# How polarisable is the atom, and how thick is the wire?

## The data and the model

**Lecturer:** A lithium atom of mass $M$ = 7.016 amu moves around a straight wire whose charge per unit length is $\lambda$ = 5.20 × 10⁻¹² C/m, with a relative standard error of 1 per cent. The table lists binding energies $f=|E|/h$ of the motion across the wire, for two values of the angular momentum $\hbar m$ about it. The values are made for this exercise and rounded as data are.

| $m$ | $f$ in Hz, deepest listed level first |
|---|---|
| 0 | 9030, 2520, 713, 199 |
| 4 | 3410, 397 |

Within a row the levels are consecutive. Each reading has an independent relative standard error $\sigma$ = 0.5 per cent, rounding included. The radius $a$ of the wire lies between 10 and 100 nm. Find the polarisability of the atom and the radius of the wire, with their errors.

**Student:** Six numbers fix nothing without a Hamiltonian. What may I assume?

**Lecturer:** The atom is a nonrelativistic point particle with an isotropic, field-independent polarisability volume $\alpha$. In SI units a field $\mathcal E$ induces the dipole moment $4\pi\varepsilon_0\alpha\mathcal E$ and lowers the energy by $2\pi\varepsilon_0\alpha\mathcal E^2$. The wire is infinitely long and exerts no other force at a distance. We first shrink it to a line, and later restore its radius as an impenetrable wall. What we infer belongs to this model and these readings.

At distance $r$ the field is $\mathcal E=\lambda/(2\pi\varepsilon_0r)$, so

$$V(r)=-\frac{\alpha\lambda^2}{2\pi\varepsilon_0r^2}.$$

Separate off the free motion along the wire and write the transverse wave function as $r^{-1/2}u(r)e^{im\vartheta}$, with azimuth $\vartheta$ and $u$ in $L^2(0,\infty)$. The Schrödinger equation becomes $H_gu=(2ME/\hbar^2)u$, where

$$H_g=-\frac{d^2}{dr^2}+\frac{g}{r^2},\qquad g=m^2-\beta^2-\frac14,\qquad \beta^2=\frac{M\alpha\lambda^2}{\pi\varepsilon_0\hbar^2}.\tag{1}$$

**Student:** Then I put $E=-\hbar^2\kappa^2/2M$, demand a normalisable solution and get the levels as functions of $\beta$. The solution that decays at infinity is a modified Bessel function,

$$u=\sqrt r\,K_\nu(\kappa r),\qquad \nu^2=g+\frac14=m^2-\beta^2.\tag{2}$$

**Lecturer:** Changing $\kappa$ merely stretches that function, so it is normalisable for every $\kappa>0$ or for none. A self-adjoint operator cannot have every negative number as an eigenvalue, because its eigenvectors would form an uncountable orthogonal set in a separable space. You still have to specify a domain.

**Student:** I impose $u(0)=0$.

**Lecturer:** The solutions at zero energy are $r^{1/2\pm\nu}$, and they give the behaviour at the origin for any energy. For $m=0$ and a charged wire $\nu$ is imaginary, and both have modulus $\sqrt r$. Both vanish at the origin, so your condition selects nothing.

## Three regimes

**Student:** Then what decides whether a boundary condition is needed?

**Lecturer:** Weyl's alternative. Define $H_g$ first on smooth functions with compact support in $(0,\infty)$, where it is symmetric. An endpoint is called limit circle if all solutions of $H_gu=zu$ are square integrable near it, and limit point otherwise. For a real potential that is continuous inside the interval, the type does not depend on the complex number $z$, and both deficiency indices equal the number of limit-circle ends.

Take $z=0$, and choose $\nu\ge0$ when it is real. The solution $r^{1/2+\nu}$ is not square integrable at infinity, so that end is limit point. At the origin, for real $\nu>0$, the more singular solution has the square $r^{1-2\nu}$, which is integrable if and only if $\nu<1$. For $\nu=0$ the solutions are $\sqrt r$ and $\sqrt r\ln r$, and for imaginary $\nu$ both have the squared modulus $r$; in these cases all solutions are square integrable near the origin.

**Student:** At $\nu=1$ the integral of $1/r$ diverges, so the borderline is limit point. The deficiency indices vanish, and $H_g$ is essentially self-adjoint, if and only if $g\ge3/4$.

**Lecturer:** That is the first regime. It has no bound state, since both terms of $H_g$ are nonnegative there. For $g<3/4$ the indices are $(1,1)$, and von Neumann's theorem gives a family of self-adjoint extensions with one real parameter. For $u$ in the domain of the adjoint, integration by parts yields

$$\langle u,H_gu\rangle-\langle H_gu,u\rangle=W,\qquad W=\lim_{r\to0}\,(u^*u'-u'^*u).$$

Each extension is fixed by one linear boundary condition at the origin that makes $W$ vanish. All of them have the essential spectrum $[0,\infty)$, because a limit-circle end contributes none and the potential tends to zero at infinity. Their negative spectrum therefore consists of eigenvalues, with eigenfunctions of the form (2).

**Student:** For negative $g$ the potential has no lower bound. I expect the energy to have none either.

**Lecturer:** Count the eigenvalues. For $0<\nu<1$ write $u\simeq Ar^{1/2-\nu}+Br^{1/2+\nu}$ near the origin. Then $W=2\nu(A^*B-AB^*)$, so an extension prescribes a real value of $B/A$, or else $A=0$. For noninteger $\nu$ the Bessel series are

$$K_\nu=\frac{\pi\,(I_{-\nu}-I_\nu)}{2\sin\pi\nu},\qquad I_\nu(x)=\frac{(x/2)^\nu}{\Gamma(1+\nu)}\left[1+\frac{x^2}{4(1+\nu)}+O(x^4)\right],\tag{3}$$

and the function (2) has

$$\frac BA=-\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\left(\frac\kappa2\right)^{2\nu}.$$

The right side runs once through all negative values as $\kappa$ grows. An extension with $B/A<0$ has one bound state, and the others have none.

For $\nu=0$ write $u\simeq\sqrt r\,[A\ln(r/r_0)+B]$ with a fixed length $r_0$; again $B/A$ must be real or $A=0$. From $K_0(x)\simeq-\ln(x/2)-\gamma$, with Euler's constant $\gamma$, follows $B/A=\ln(\kappa r_0/2)+\gamma$. That has one root for each real $B/A$, and $A=0$ has no bound state.

**Student:** So for $-1/4\le g<3/4$ each extension has at most one negative eigenvalue and is bounded below, even when $g$ is negative. But both rows of the table contain more than one level.

**Lecturer:** Then both belong to the third regime, $g<-1/4$. Put $\nu=is$, with

$$s=\sqrt{-g-\tfrac14}=\sqrt{\beta^2-m^2}.$$

Now $u\simeq\sqrt r\,[A(r/r_0)^{-is}+B(r/r_0)^{is}]$ gives $W=2is(|B|^2-|A|^2)$. The moduli must agree, and the extension prescribes the relative phase. We express that phase by a length $L$:

$$u\simeq\text{const}\cdot\sqrt r\,\sin\!\left(s\ln\frac rL\right).\tag{4}$$

The lengths $L$ and $Le^{\pi/s}$ describe the same extension. Let $\phi(s)=\arg\Gamma(1+is)$, continuous in $s$ with $\phi(0)=0$. With $|\Gamma(1+is)|^2=\pi s/\sinh\pi s$, the series (3) gives for small $x$

$$K_{is}(x)\simeq-\sqrt{\frac{\pi}{s\sinh\pi s}}\;\sin\!\left(s\ln\frac x2-\phi\right).\tag{5}$$

At $x=\kappa r$ this agrees with (4) when $s\ln(\kappa L/2)-\phi=-n\pi$ for an integer $n$. Hence

$$\kappa_n=\frac2L\exp\frac{\phi-n\pi}{s},\qquad \frac{E_{n+1}}{E_n}=e^{-2\pi/s}.\tag{6}$$

**Student:** Your $n$ runs over all integers. The levels accumulate at zero as $n\to+\infty$, but they go to minus infinity as $n\to-\infty$. Surely a better choice of $L$ removes that.

**Lecturer:** Changing $L$ multiplies all the energies by one positive factor, so every extension is unbounded below. The eigenfunctions are scaled copies of one another: each step down shrinks the state by $e^{-\pi/s}$ and multiplies its binding energy by $e^{2\pi/s}$. This sequence without a ground state is the fall to the centre. Each extension is nevertheless self-adjoint, so by Stone's theorem its time evolution conserves probability.

## Restoring the radius

**Student:** With a wall at $r=a$ the energy cannot lie below $V(a)$. Why should I fit the data with an operator that has no ground state?

**Lecturer:** The wall demands $K_{is}(\kappa a)=0$. Keep the $x^2$ term of (3), which adds $-sx^2/[4(1+s^2)]$ to the phase in (5). To that order the wall condition reads

$$s\ln\frac{\kappa a}{2}-\phi-\frac{s\,(\kappa a)^2}{4(1+s^2)}=-n\pi.$$

For $\kappa a\to0$ this is (6) with $L=a$. The leading correction raises $\ln|E|$ by

$$\Delta=\frac{(\kappa a)^2}{2(1+s^2)}.\tag{7}$$

So the shallow levels of the wall are those of one extension, and the wall tells us which. We fit with (6) and then compare $\Delta$ with the reading error.

## From the spacings to the polarisability

**Student:** I still have two unknowns tangled together in every level.

**Lecturer:** Logarithms separate them. Number the $N$ readings of a row by $j=0,\dots,N-1$, with mean $\bar\jmath$, and put $y_j=\ln(f_j/\mathrm{Hz})$. By (6) they lie on a line,

$$y_j=\bar y-b\,(j-\bar\jmath),\qquad b=\frac{2\pi}{s},$$

whose slope does not contain $L$. We propagate errors to first order, so each $y_j$ has the standard error $\sigma$. Least squares gives the mean of the $y_j$ for $\bar y$, and

$$b=-\frac1S\sum_j(j-\bar\jmath)\,y_j,\qquad S=\sum_j(j-\bar\jmath)^2=\frac{N(N^2-1)}{12}.$$

Both estimates are linear in independent readings. Their variances are $\sigma^2/N$ for $\bar y$ and $\sigma_b^2=\sigma^2/S$ for $b$, and their covariance vanishes because $\sum_j(j-\bar\jmath)=0$. Each row then gives

$$\beta^2=m^2+\left(\frac{2\pi}{b}\right)^2,\qquad \tau_m=\frac{8\pi^2}{b^3}\,\sigma_b=\frac{s^3}{\pi}\,\sigma_b,\tag{8}$$

where $\tau_m$ is the standard error of $\beta^2$ from that row.

| $m$ | $b$ | $s$ | $\beta^2$ |
|---|---|---|---|
| 0 | 1.2708 ± 0.0022 | 4.944 | 24.448 ± 0.086 |
| 4 | 2.1505 ± 0.0071 | 2.922 | 24.536 ± 0.056 |

**Student:** That looks wrong. The row with two readings has the worse slope, yet it gives the better $\beta^2$.

**Lecturer:** The factor $s^3$ in (8) outweighs the worse slope. For $m=4$ the part $m^2$ of $\beta^2$ carries no error, and the smaller $s$ spreads the levels further apart.

The two rows also test the model, which requires one $\beta^2$ for both. Their estimates differ by 0.09, and the standard error of that difference is 0.10. They agree, so we average them with weights $1/\tau_m^2$. The mean has the error $\tau=(\tau_0^{-2}+\tau_4^{-2})^{-1/2}$, and the result is $\beta^2$ = 24.510 ± 0.047. From here on we use this value, which gives $s_0$ = 4.951 and $s_4$ = 2.917.

**Student:** You still owe me the size of $\Delta$.

**Lecturer:** By (7) it is largest for the deepest level of a row and the thickest wire allowed. At $a$ = 100 nm it is 0.25 per cent for $m=0$ and 0.25 per cent for $m=4$, both below $\sigma$.

Now invert (1). We treat the mass as free of error and the error $\sigma_\lambda$ of the charge as independent of the readings:

$$\alpha=\frac{\pi\varepsilon_0\hbar^2\beta^2}{M\lambda^2},\qquad \left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\tau}{\beta^2}\right)^2+\left(\frac{2\sigma_\lambda}{\lambda}\right)^2.$$

The model atom has $\alpha$ = 24.1 ± 0.5 Å³. The spectrum contributes 0.19 per cent to the relative error and the charge 2.0 per cent, so the calibration of the charge dominates.

**Student:** Then that calibration also blurs which channel is in which regime.

**Lecturer:** It does not enter, because $g=m^2-\beta^2-1/4$ is fixed by $\beta^2$, which came from the spacings. For the wire shrunk to a line the channels divide as follows.

| Channels | Value of $g$ | Operator |
|---|---|---|
| $\lvert m\rvert\le4$ | at most -8.76 | every extension unbounded below |
| $\lvert m\rvert=5$ | 0.24 | a family of semibounded extensions |
| $\lvert m\rvert\ge6$ | at least 11.24 | essentially self-adjoint |

Each $g$ has the error $\tau$. The middle entry lies 10.4 standard errors above $-1/4$ and 10.8 below $3/4$. On the line, a bound state in that channel depends on its own $B/A$, which the readings do not fix. With the wall it has none, since its $g$ is positive.

## From the positions to the radius

**Student:** The radius should be easy now. I solve (6) for $L$ and call it $a$.

**Lecturer:** With which $n$? The table does not give the label $n_*$ of the deepest listed level. Put $\bar n=n_*+(N-1)/2$, and let $\bar\kappa$ be the geometric mean of the values $\kappa=\sqrt{2Mhf}/\hbar$ in a row. Averaging the logarithm of (6) gives

$$\ln\frac{\bar\kappa L}{2}=\frac{\phi(s)-\bar n\pi}{s}.\tag{9}$$

Raising $n_*$ by one multiplies $L$ by $e^{-\pi/s}$ and leaves the fit unchanged. These are the candidates within the allowed range of radii:

| $m$ | $n_*$ | $L$ in nm |
|---|---|---|
| 0 | 4 | 95.1 |
| 0 | 5 | 50.4 |
| 0 | 6 | 26.7 |
| 0 | 7 | 14.2 |
| 4 | 3 | 50.5 |
| 4 | 4 | 17.2 |

**Student:** Then the problem has no unique answer. All the candidates of one channel are the same self-adjoint extension.

**Lecturer:** For one channel that is so. But the wall demands $L=a$ in both channels, and their candidates are spaced by different factors. We look for a pair that coincides within its error.

Since $\ln\bar\kappa$ is $\bar y/2$ plus a constant, and $\delta s=\delta(\beta^2)/2s$, varying (9) gives

$$\delta\ln L=-\tfrac12\,\delta\bar y+C\,\delta(\beta^2),\qquad C=\frac{s\,\phi'(s)-\phi(s)+\bar n\pi}{2s^3}.\tag{10}$$

Here $\phi'(s)=\operatorname{Re}\psi(1+is)$, with the digamma function $\psi$. Our $\beta^2$ was built from the slopes, so it is uncorrelated with both means $\bar y$.

**Student:** But both lengths use the same $\beta^2$. You cannot add their errors as if they were independent.

**Lecturer:** We subtract the two versions of (10) before squaring. With $N=4$ and $N=2$,

$$\operatorname{Var}\ln\frac{L_4}{L_0}=\frac{\sigma^2}{16}+\frac{\sigma^2}{8}+(C_4-C_0)^2\tau^2.$$

For $n_*=5$ in the first row and $n_*=3$ in the second, $C_0$ = 0.101 and $C_4$ = 0.266. Then $\ln(L_4/L_0)$ = 0.0015 ± 0.0080, which is compatible with zero. The next closest pair, with labels 7 and 4, misses by 20 standard errors and is rejected.

The parameter $\beta^2$ is varied in the plot, which shows the lengths $L$ from (9) for these two pairs, with the mean $\bar\kappa$ of each row held at its measured value. The curves with labels 5 and 3 cross near 50 nm, within one standard error of the value $\beta^2$ = 24.510 that the spacings gave. Those with labels 7 and 4 stay apart over the whole range shown.

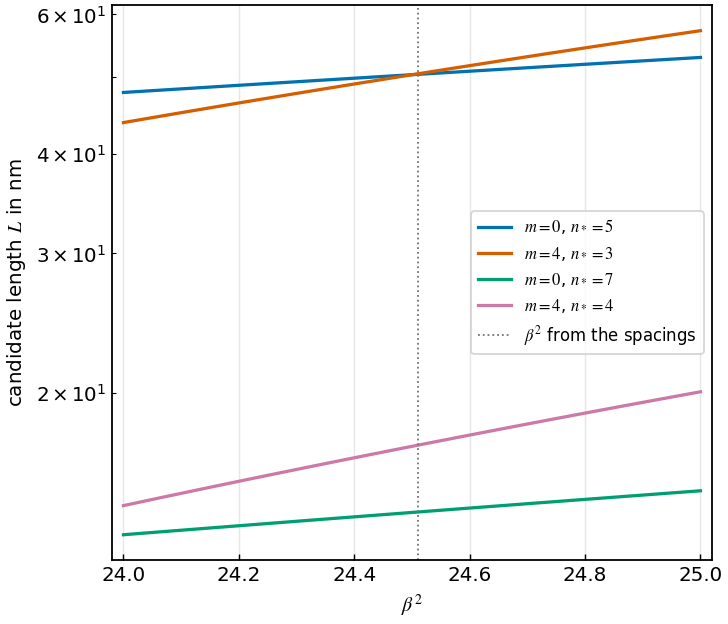

At fixed $\beta^2$ each of the six readings determines $\ln a$ equally well, so we weight the rows by their numbers of readings:

$$a=L_0^{2/3}L_4^{1/3},\qquad \left(\frac{\sigma_a}{a}\right)^2=\frac{\sigma^2}{24}+\left(\frac{2C_0+C_4}{3}\right)^2\tau^2.$$

The model wire has the radius $a$ = 50.4 ± 0.4 nm.

**Student:** That is a relative error of 0.74 per cent, worse than a single reading. Averaging six of them should have helped.

**Lecturer:** It helped in the first term, which amounts to 0.10 per cent. The second amounts to 0.73 per cent. Equation (9) extrapolates from the observed levels to the scale of the wall, and an error in the spacing accumulates at each step: that is the term $\bar n\pi$ in $C$. The charge does not appear in (9), so its calibration has no effect on $a$.

**Student:** All of this used the small-argument form of the Bessel function. I want the readings back from the wall condition itself.

**Lecturer:** Solving $K_{is}(\kappa a)=0$ numerically with the inferred $\beta^2$ and $a$ gives these binding energies.

| $m$ | $f$ in Hz, from the wall condition |
|---|---|
| 0 | 8992, 2526, 710.0, 199.6 |
| 4 | 3425, 397.1 |

The squared differences between their logarithms and those of the readings, in units of $\sigma^2$, add up to $\chi^2$ = 2.7, for six readings and two parameters. The polarisability volume of 24.1 Å³ and the radius of 50.4 nm thus reproduce both rows, with every reading within two standard errors.